# Off-centring of an underbonded cation: the bond-valence distortion theorem

## Statement and conventions

A cation sits at the centre of a regular octahedron of six oxygen ions. Each bond has length $R$. A bond of length $r$ carries the bond valence

$$s(r)=\exp\left(\frac{R_0-r}{b}\right),\qquad s_0=s(R),$$

where $R_0$ is the length of a bond of valence 1 and $b>0$ sets how fast the valence falls with length. The valence sum $F$ is the sum of $s$ over the six bonds. The valence sum rule demands that $F$ equal the ion's valence $V$. At the centre $F=6s_0$, and the deficit is

$$\delta=V-6s_0 .$$

The ion is underbonded when $\delta>0$.

Now hold the six oxygen ions fixed and move the cation by $\mathbf u=u\,\mathbf n$, where $\mathbf n$ is a unit vector with components $n_1,n_2,n_3$ along the octahedron's axes and $u\ge 0$. With the abbreviation

$$\kappa=\frac{1}{b^2}-\frac{2}{bR},$$

the result has two parts:

$$F(\mathbf u)=6s_0+s_0\kappa u^2+O(u^4)\quad\text{for every direction }\mathbf n, \tag{1}$$

$$u^2=\frac{V-6s_0}{s_0\kappa}+O(\delta^2)\quad\text{for }R>2b,\ \delta>0. \tag{2}$$

Equation (2) gives the displacement that restores the valence sum. Its error term refers to fixed $R$, $R_0$ and $b$, with $V$ approaching $6s_0$ from above. The leading term of (2) is called $u_*^2$ below.

## Derivation 1: expand the bonds in opposite pairs

**Step 1: bond lengths.** The two oxygen ions on axis $j$ lie at $\pm R\,\mathbf e_j$. Their distances from the displaced cation satisfy

$$r_{j\pm}^2=R^2\mp 2Run_j+u^2 .$$

Use $\sqrt{R^2+x}=R+x/(2R)-x^2/(8R^3)+\dots$ with $x=\mp2Run_j+u^2$. To second order in $u$, the term in $x$ gives $\mp un_j+u^2/(2R)$, and the term in $x^2$ gives $-u^2n_j^2/(2R)$. Hence

$$r_{j\pm}=R\mp un_j+\frac{u^2(1-n_j^2)}{2R}+O(u^3).$$

The first-order part is the approach to one oxygen ion and the retreat from the other. The second-order part is the stretch caused by sideways motion.

**Step 2: bond valences.** Write $s(r)=s_0e^{-\varepsilon}$ with $\varepsilon=(r-R)/b$, and expand $e^{-\varepsilon}=1-\varepsilon+\varepsilon^2/2+\dots$:

$$s(r_{j\pm})=s_0\left[1\pm\frac{un_j}{b}-\frac{u^2(1-n_j^2)}{2bR}+\frac{u^2n_j^2}{2b^2}\right]+O(u^3).$$

**Step 3: add each pair.** The linear terms cancel. Reversing $\mathbf u$ exchanges the two bonds of a pair, so the pair sum $P_j$ is even in $u$ and its cubic term vanishes too:

$$P_j=2s_0+s_0u^2\left[\frac{n_j^2}{b^2}-\frac{1-n_j^2}{bR}\right]+O(u^4). \tag{3}$$

**Step 4: add the three axes.** Since $\mathbf n$ is a unit vector, $\sum_j n_j^2=1$ and $\sum_j(1-n_j^2)=2$. Therefore

$$F=\sum_{j=1}^{3}P_j=6s_0+s_0u^2\left(\frac1{b^2}-\frac{2}{bR}\right)+O(u^4),$$

which is (1). The direction has dropped out.

**Step 5: restore the sum.** Set $F=V$. Then $s_0\kappa u^2+O(u^4)=\delta$. For $\kappa>0$ and $\delta>0$, the small solution has $u^2$ proportional to $\delta$ at leading order. The fourth-order term is then of order $\delta^2$, and division by $s_0\kappa$ gives (2).

The two parts of $\kappa$ have separate origins. The term $1/b^2$ comes from $\varepsilon^2/2$: the exponential is convex, so the shortened bond gains more valence than the lengthened one loses. The term $-2/(bR)$ comes from the mean bond length, which by Step 1 grows by $u^2/(3R)$. The spread of lengths wins when $R>2b$.

## Derivation 2: symmetry and an average over directions

This route expands no individual bond. It first shows that the second-order term has a single unknown coefficient, then finds that coefficient from an integral in closed form.

**Step 1: symmetry fixes the form.** For $u<R$ no bond length vanishes, so $F$ is a smooth function of the three components $u_1,u_2,u_3$. The octahedron maps onto itself under reflection $u_j\to-u_j$ of any one component. Thus $F$ is even in each component, and terms such as $u_1$, $u_1u_2$ and every cubic term are absent. The octahedron also maps onto itself when two axes are exchanged, so $u_1^2$, $u_2^2$ and $u_3^2$ share one coefficient $C$:

$$F(\mathbf u)=6s_0+C\,(u_1^2+u_2^2+u_3^2)+O(u^4)=6s_0+Cu^2+O(u^4).$$

**Step 2: average over directions.** Let $\langle\cdot\rangle$ denote the average over all directions of $\mathbf u$ at fixed $u$. The term $Cu^2$ is the same in every direction, so averaging leaves it unchanged:

$$\langle F\rangle=6s_0+Cu^2+O(u^4).$$

For one oxygen ion, the bond length depends on direction through $\mu=\cos\theta$, where $\theta$ is the angle between $\mathbf u$ and the line to that ion. The average is the same for all six ions, so $\langle F\rangle=6\langle s\rangle$ with

$$\langle s\rangle=\frac12\int_{-1}^{1}s(r)\,d\mu,\qquad r^2=R^2+u^2-2Ru\mu .$$

**Step 3: do the integral.** At fixed $u$, $r\,dr=-Ru\,d\mu$. The limits $\mu=1$ and $\mu=-1$ correspond to $r=R-u$ and $r=R+u$. Hence

$$\langle s\rangle=\frac{1}{2Ru}\int_{R-u}^{R+u}r\,s(r)\,dr .$$

An antiderivative of $r\,e^{-r/b}$ is $-b(r+b)e^{-r/b}$. Inserting the limits gives

$$\langle s\rangle=\frac{s_0b}{2Ru}\left[(R-u+b)e^{u/b}-(R+u+b)e^{-u/b}\right],$$

and collecting the exponentials gives

$$\langle s\rangle=\frac{s_0b}{Ru}\left[(R+b)\sinh\frac ub-u\cosh\frac ub\right]. \tag{4}$$

**Step 4: read off the coefficient.** Use $\sinh z=z+z^3/6+\dots$ and $\cosh z=1+z^2/2+\dots$ with $z=u/b$. The bracket in (4) becomes

$$\frac{Ru}{b}+u^3\left[\frac{R+b}{6b^3}-\frac{1}{2b^2}\right]+O(u^5)=\frac{Ru}{b}+\frac{(R-2b)u^3}{6b^3}+O(u^5).$$

Multiplication by $6s_0b/(Ru)$ yields

$$\langle F\rangle=6s_0+s_0u^2\,\frac{R-2b}{b^2R}+O(u^4).$$

Comparison with Step 2 gives $C=s_0(R-2b)/(b^2R)=s_0\kappa$, which proves (1) again.

**Step 5: restore the sum.** Along a fixed direction, $F$ is even in $u$ and so is a smooth function $G(t)$ of $t=u^2$ near $t=0$. It has $G(0)=6s_0$ and $G'(0)=s_0\kappa$. When $\kappa>0$, this slope is nonzero and the inverse function theorem applies: $G(t)=V$ has one solution near zero for small $\delta$, namely $t=\delta/(s_0\kappa)+O(\delta^2)$. It is positive for $\delta>0$, so $u=\sqrt t$ is real. This is (2).

## What each route assumes

**Both routes** assume a fixed regular octahedron, six equal starting bonds, the exponential form of $s(r)$ with one pair $R_0,b$, and no contribution from more distant ions. Equation (1) requires small $u$. Equation (2) adds $R>2b$, a small positive deficit and the valence sum rule for the cation.

**Derivation 1** uses the explicit positions of the oxygen ions: three perpendicular axes, each with two ions at equal and opposite distances. It expands length and valence bond by bond. In return it delivers (3), the share of each axis.

**Derivation 2** uses the symmetry of the set of ions and their common distance from the centre. It needs the integral of $r\,s(r)$, which the exponential form supplies in closed form. It gives no share for each axis. In return it carries over to any set of $N$ equidistant ions that is unchanged by reflecting each coordinate and by exchanging coordinates. Then $\langle F\rangle=N\langle s\rangle$, and the second-order term is $Ns_0\kappa u^2/6$. For eight ions at the corners of a cube it is $\tfrac43 s_0\kappa u^2$.

## Worked example: a model of W in WO₃

Give each oxygen ion the valence 2. Neutrality of WO₃ then sets $V=6$ for tungsten. The model cell is cubic, with regular octahedra that share corners, so its edge is $2R$. Take the assumed parameters $R_0$ = 1.9 Å and $b$ = 0.4 Å, and let the cell fix $R$ at 1.92 Å. The numbers below belong to this model.

1. The bond valence at the centre is $s_0$ = 0.9512.
2. The valence sum is $6s_0$ = 5.707, so the deficit is $\delta$ = 0.293.
3. The coefficient is $\kappa$ = 3.65 Å⁻². It is positive because $R>2b$.
4. The leading term of (2) gives $u_*$ = 0.290 Å.

The full six-bond sum, without expansion, tests this estimate. The second column of the table gives the displacement at which the full sum equals 6. The third gives the full sum when the cation is moved by $u_*$.

| Direction | Displacement for $F=6$ (Å) | Full sum at $u_*$ |
|---|---|---|
| [100] | 0.278 | 6.029 |
| [110] | 0.293 | 5.995 |
| [111] | 0.299 | 5.985 |

The full solution is shorter than $u_*$ along [100] and longer along [111]. By (1), this dependence on direction starts at order $u^4$ in the valence sum.

The displacement $u$ is the horizontal axis of the plot, which compares the full six-bond sum along the three directions with the second-order form of (1), at fixed $R$ = 1.92 Å, $R_0$ = 1.9 Å and $b$ = 0.4 Å. The curves start together at $6s_0$ and separate as $u$ grows, with [100] above the second-order curve and [110] and [111] below it. Each full curve meets the horizontal line $F=V$ at the displacement listed in the table.

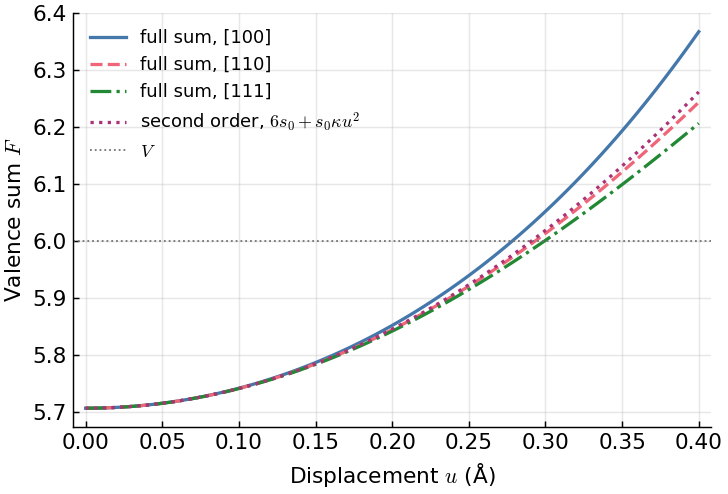

### Sensitivity to the cell size

For $V=6$, the deficit divided by $s_0$ is $6\left[e^{(R-R_0)/b}-1\right]$, so

$$u_*^2=\frac{6\left[e^{(R-R_0)/b}-1\right]}{\kappa}.$$

The threshold is $R=R_0$. Just above it, the exponential is expanded to first order and $\kappa$ is taken at $R_0$:

$$u_*^2\approx\frac{6b\,(R-R_0)}{1-2b/R_0}\qquad(R_0>2b).$$

The displacement therefore grows as the square root of the excess bond length. An equal expansion of all three cell edges turns a centred model cation into an underbonded one once $R$ passes $R_0$.

## From valence sum to instability

Assign to a violated sum rule the energy $E=\lambda(F-V)^2$ with $\lambda>0$. At the centre, $dF/du=0$ and $d^2F/du^2=2s_0\kappa$, so

$$\left.\frac{d^2E}{du^2}\right|_{u=0}=2\lambda(6s_0-V)(2s_0\kappa)=-4\lambda\delta s_0\kappa .$$

For $\delta>0$ and $R>2b$ the curvature is negative in every direction. In a model with this energy alone, the centred position is a local maximum. To keep the cation centred, the other energy terms must together supply a curvature of at least $4\lambda\delta s_0\kappa$ in every direction.

The cation's sum rule alone does not choose among the three directions in the table: $E=0$ at each of the three full solutions. The oxygen ions do distinguish them. Let all cations of the model cell move by the same $\mathbf u$ while the oxygen framework stays fixed. An oxygen ion on axis $j$ lies midway between two cations, and after the shift its two bonds have lengths $|R\mathbf e_j-\mathbf u|$ and $|R\mathbf e_j+\mathbf u|$. Its valence sum is therefore the pair sum $P_j$ of (3).

- **Along [111]**, the three pair sums are equal by symmetry. When the tungsten sum reaches 6, each oxygen sum reaches 2.
- **Along [100]**, (3) raises the sum of the oxygen ion on the displacement axis and lowers the other two. At the full [100] solution of the model the sums are 2.38 for the first and 1.81 for each of the others.

A uniform shift along [111] thus satisfies the sum rules of tungsten and oxygen together, whereas the shift along [100] satisfies that of tungsten and violates those of oxygen. If the energy also contains a positive quadratic penalty for each oxygen sum, the [111] solution has zero energy and the [100] solution has positive energy.